# How much of a trapped carrier is still on the other site?

One carrier shares two equivalent sites, and a classical lattice distortion $q$ raises one site by $gq$ and lowers the other by the same amount. The lattice has stiffness $K$, and the carrier hops with energy $t$, always staying in its lowest electronic level. The parameters are round model values, not those of a particular material. At $g=2.6$ eV/Å the carrier is trapped, but a fraction $p$ of it remains on the less favoured site. That fraction is plotted nowhere, yet two energies give it.

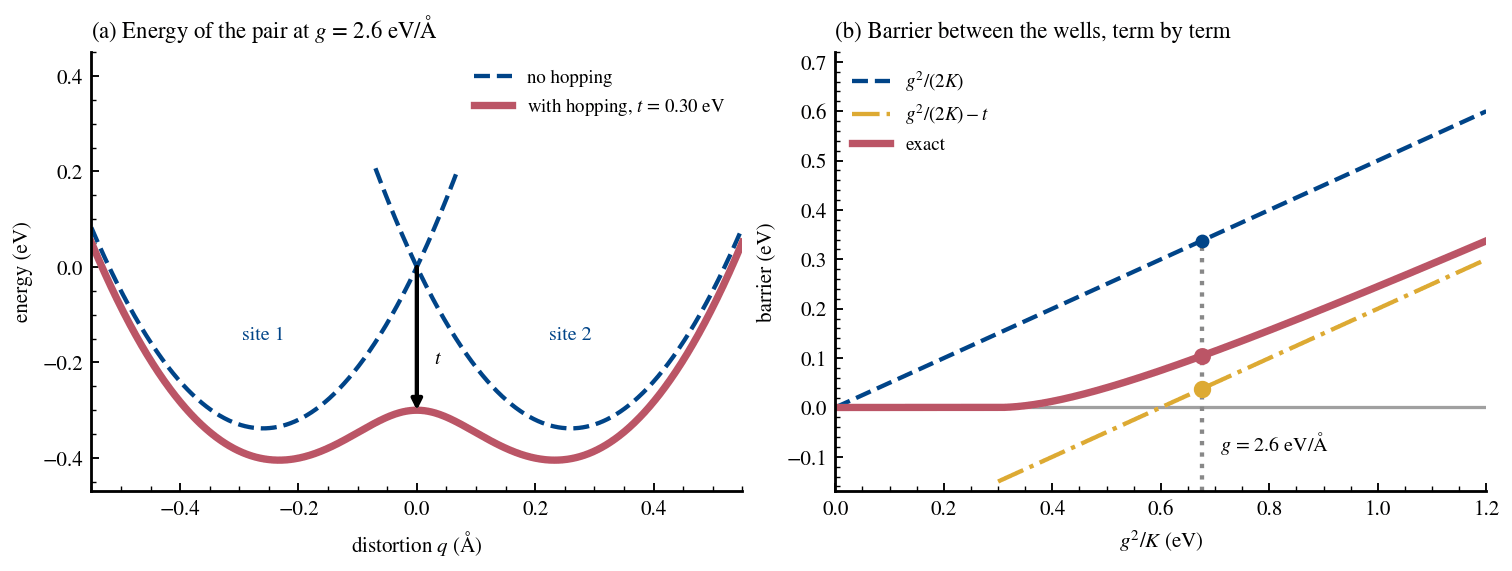

## From a barrier to a population

Start with the dashed parabolas in (a), which describe a carrier fixed on one site. Their crossing lies $g^2/(2K)$ above their minima. The arrow adds hopping at the crossing, which drops by $t$. If hopping did nothing else, the barrier would be the yellow line in (b).

The solid curve in (a) adds the last piece: its minima also lie below the dashed ones, by an amount $\delta$. This deepening is the vertical distance from the yellow to the salmon dot in (b). I read the dots at 0.040 and 0.105 eV, each to ±0.005 eV, so

$$\delta = 0.065 \pm 0.007\ \text{eV}.$$

To turn $\delta$ into a population, let $s=2\sqrt{p(1-p)}$. Leaking onto the other site gains hopping energy $ts$. It also weakens the lattice relaxation, which costs $g^2s^2/(2K)$. For a linear gain against a quadratic cost, the best compromise pays back exactly half the gain. Hence $\delta = ts/2$, and with $t=0.30$ eV

$$s=\frac{2\delta}{t}=0.43\pm0.05,\qquad p=\frac{1-\sqrt{1-s^2}}{2}=0.05\pm0.01 .$$

About one twentieth of the carrier is on the "wrong" site. That small share supplies a hopping energy of $2\delta\approx0.13$ eV, over 40% of what an equally shared carrier gets. Hopping depends on the product of the two amplitudes, so it scales as $\sqrt p$ when $p$ is small.

## A second reading, along the other axis

The distortion is proportional to the population imbalance $1-2p$. A fully localized carrier would sit at a dashed minimum, so in (a)

$$1-2p=\frac{|q|_{\text{solid minimum}}}{|q|_{\text{dashed minimum}}}.$$

Read the two positions on either side and compare the resulting $p$ with the one above. With ±0.01 Å on each position, this route fixes $p$ only to about ±0.03. It rests on a small inward shift between two broad minima, whereas $\delta$ measures the effect of the leakage directly in energy.